# Array size and read threshold for a selectorless tunnel-junction memory

We calculated the read current of small crossbar arrays with unselected lines left floating, treating the junctions as linear resistors and the lines as perfect conductors. A fixed current threshold can read the selected cell only if a vertical line fits between its two bars in Fig. 1. In both panels this is possible up to 3 × 3. From 4 × 4 upward the bars overlap: some high cells then give more current than some low cells, depending on the data stored around them.

Raising the magnetoresistance ratio, $\mathrm{TMR}=(R_\mathrm{high}-R_\mathrm{low})/R_\mathrm{low}$, does not move this limit. The shift between the two bars of a pair is the signal of the selected cell; the width of either bar is the change in bypass current when all other cells switch. In the 4 × 4 row of panel (b), the blue bar is about 3.4 µA wide, but its left edge lies only about 2.7 µA to the right of the orange one. The ratio is about 1.3. For an $N\times N$ array it is exactly

$$\frac{\text{width}}{\text{shift}}=\frac{(N-1)^2}{2N-1},$$

which is 4/5 for $N=3$ and 9/7 for $N=4$. TMR cancels because it scales the signal and the data-dependent background by the same factor.

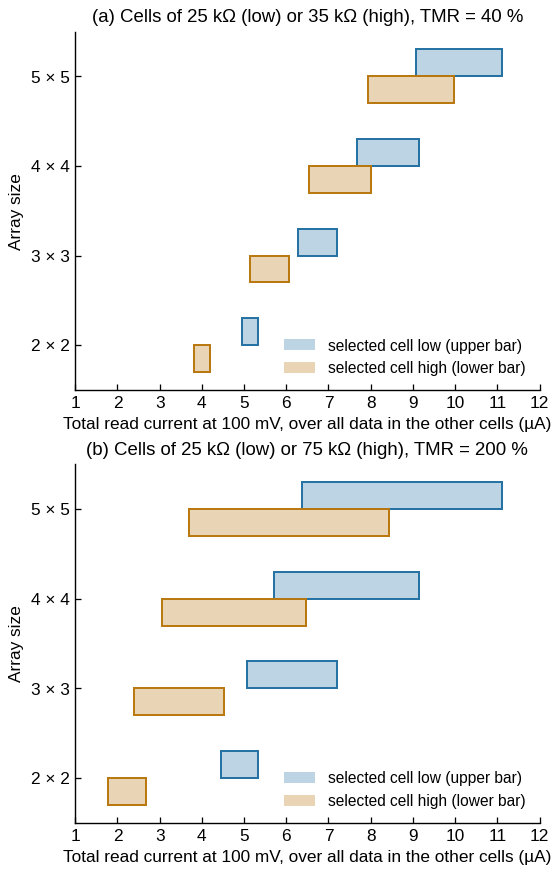

**Figure 1. Read currents of floating crossbar arrays.** Each bar runs from the lowest to the highest total current at 100 mV, reached when all other cells are high or all are low, respectively. Blue upper bars: selected cell low. Orange lower bars: selected cell high. The low resistance is 25 kΩ in both panels; the high resistance is 35 kΩ in (a) and 75 kΩ in (b). Calculated for ideal lines and identical, linear cells without series transistors.

TMR does matter for the tolerance of the read circuit. Consider a comparator whose threshold may drift by 0.2 µA in either direction, so that it needs a clear gap of more than 0.4 µA. At 3 × 3, the gap in panel (a) is only about 0.2 µA, whereas that in panel (b) is about 0.5 µA. Nine cells therefore call for the 200 % junctions, with the nominal threshold at the centre of the gap in panel (b). With 40 % junctions, the same comparator is limited to 2 × 2, and its threshold must be read from the bottom row of panel (a). These margins leave no allowance for cell-to-cell variation or noise.

For 4 × 4 and larger arrays, the design choice is the circuit rather than a higher TMR. One option is a transistor in series with each cell. Another is to hold the unselected rows at the potential of the selected column and measure the current collected by that column: in the ideal circuit, only the selected cell then contributes.